Dear colleague,

Two angular modes are enough to derive how an energy-dependent mean free path bends the hot-electron tail. The reference case is a parabolic band with a silicon phonon energy and a constant path.

\textbf{The model.} Let $W=\hbar^2k^2/(2m)$ be the kinetic energy, $m$ the effective mass, $v$ the speed, $q>0$ the elementary charge and $E$ the magnitude of a uniform field. The angle between $\mathbf k$ and the force, which has magnitude $qE$ and points along $z$, has cosine $\mu$. The stationary, homogeneous and nondegenerate occupation per state is taken as
\begin{equation}
\varphi(W,\mu)=f(W)+\mu\,b(W).
\label{modes}
\end{equation}
Collisions occur at the rate $v/L(W)$. Each one emits a phonon of energy $E_p$ and leaves the direction random; absorption is left out. The energy loss is kept to first order in $E_p$ and is extended down to $W=0$. No electrons are supplied or removed.

The field term of the Boltzmann equation is $(qE/\hbar)\,\partial\varphi/\partial k_z$, with
\begin{equation}
\frac{\partial}{\partial k_z}=\mu\frac{\partial}{\partial k}+\frac{1-\mu^2}{k}\frac{\partial}{\partial\mu}.
\end{equation}
The model keeps the projections on $1$ and $\mu$ and drops the remaining second Legendre component. The density of states per energy is proportional to $k^2/v$, and $dW=\hbar v\,dk$. The two projections are therefore
\begin{equation}
\frac{qE\,v}{3k^2}\frac{d(k^2b)}{dW}=\frac{v}{k^2}\frac{d}{dW}\!\left(\frac{k^2E_p f}{L}\right),
\qquad
qE\,v\,\frac{df}{dW}=-\frac{v}{L}\,b .
\label{pair}
\end{equation}
The first is the balance of electron number at each energy. The second is the balance between acceleration and loss of direction.

\textbf{Solution for a constant path.} Set $L=L_0$. Integrate the first equation from $W=0$, where $k^2=0$ and both modes are bounded. This gives $qE\,b/3=E_pf/L_0$. Inserting $b=-qE L_0\,df/dW$ from the second equation yields
\begin{equation}
\frac{df}{dW}=-\frac{f}{\theta},\qquad
\theta=\frac{(qEL_0)^2}{3E_p},\qquad
f(W)=f(0)\,e^{-W/\theta}.
\label{ref}
\end{equation}
The tail is a simple exponential. The parabolic band gives an electron density per energy $n(W)\propto\sqrt W f(W)$, so the mean energy is $3\theta/2$.

For numbers, take $E_p=hc\tilde\nu$ with the silicon TO wavenumber $\tilde\nu=517~\mathrm{cm^{-1}}$ (compiled value, Ioffe Institute, 300 K), which gives $E_p=64.1$ meV. The field is 0.04 V/nm, and the path is an assumed $L_0=10$ nm. The model then has $\theta=0.832$ eV and a mean energy of 1.25 eV.

\textbf{The general statement.} Now let
\begin{equation}
L(W)=L_0\left(\frac{W_0}{W}\right)^p,\qquad p\ge0 .
\end{equation}
The same integration of (\ref{pair}), again with bounded $f$ and $b$, gives $df/dW=-3E_pf/(qEL)^2$. Hence
\begin{equation}
f(W)=f(0)\exp\!\left[-\frac{3E_p\,W^{2p+1}}{(2p+1)(qEL_0)^2W_0^{2p}}\right].
\label{general}
\end{equation}
At $p=0$ this is exactly (\ref{ref}), and $W_0$ drops out. At $p=1$ the exponent is cubic in $W$. The difference is clearest in the logarithmic slope,
\begin{equation}
s(W)=-\frac{d\ln f}{dW}=\frac1\theta\left(\frac{W}{W_0}\right)^{2p}.
\label{slope}
\end{equation}
It is constant for $p=0$ and grows with energy for $p>0$, which makes the tail super-exponential.

\textbf{Comparison.} Take an assumed $W_0=2$ eV and compare the tails between $W_0$ and $W_1=3$ eV. Both cases have the same path and the same slope at $W_0$. The ratios are
\begin{equation}
\left.\frac{f(W_1)}{f(W_0)}\right|_{p=0}=e^{-(W_1-W_0)/\theta}=0.301,
\qquad
\left.\frac{f(W_1)}{f(W_0)}\right|_{p=1}=e^{-(W_1^3-W_0^3)/(3W_0^2\theta)}=0.149.
\end{equation}
The shorter path above $W_0$ lowers the occupation at $W_1$, relative to that at $W_0$, by a further factor of 2.02.

The tail for $p=1$ bends downward on a logarithmic scale, while the one for $p=0$ is a straight line that touches it at $W_0$. The curves show $f(W)/f(W_0)$ against the kinetic energy, with the field held at 0.04 V/nm, $L_0=10$ nm, $E_p=64.1$ meV and $W_0=2$ eV.

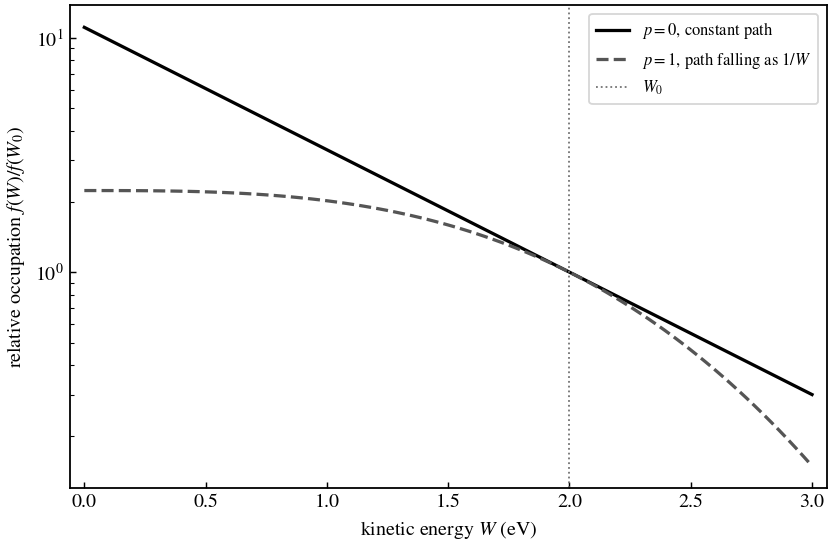

The two modes must also give a positive occupation in every direction. From the solution,
\begin{equation}
\frac{b}{f}=\frac{3E_p}{qE\,L(W)},
\end{equation}
so positivity requires this ratio to stay below one. It is 0.481 for $p=0$ at all energies. For $p=1$ it rises with $W$ and reaches 0.721 at $W_1$. Both tails therefore pass the condition up to $W_1$.

\textbf{Reading $p$ from a spectrum.} If your data give $n(W)$ for a parabolic band, divide by $\sqrt W$ first to obtain $f$ up to a constant. Within the model, the slopes at two energies then determine the exponent without knowledge of $E$, $L_0$ or $E_p$:
\begin{equation}
p=\frac{\ln[s(W_1)/s(W_0)]}{2\ln(W_1/W_0)} .
\end{equation}
Between the two energies above, the slope ratio is 1 for the constant path and 2.25 for $p=1$.

With best regards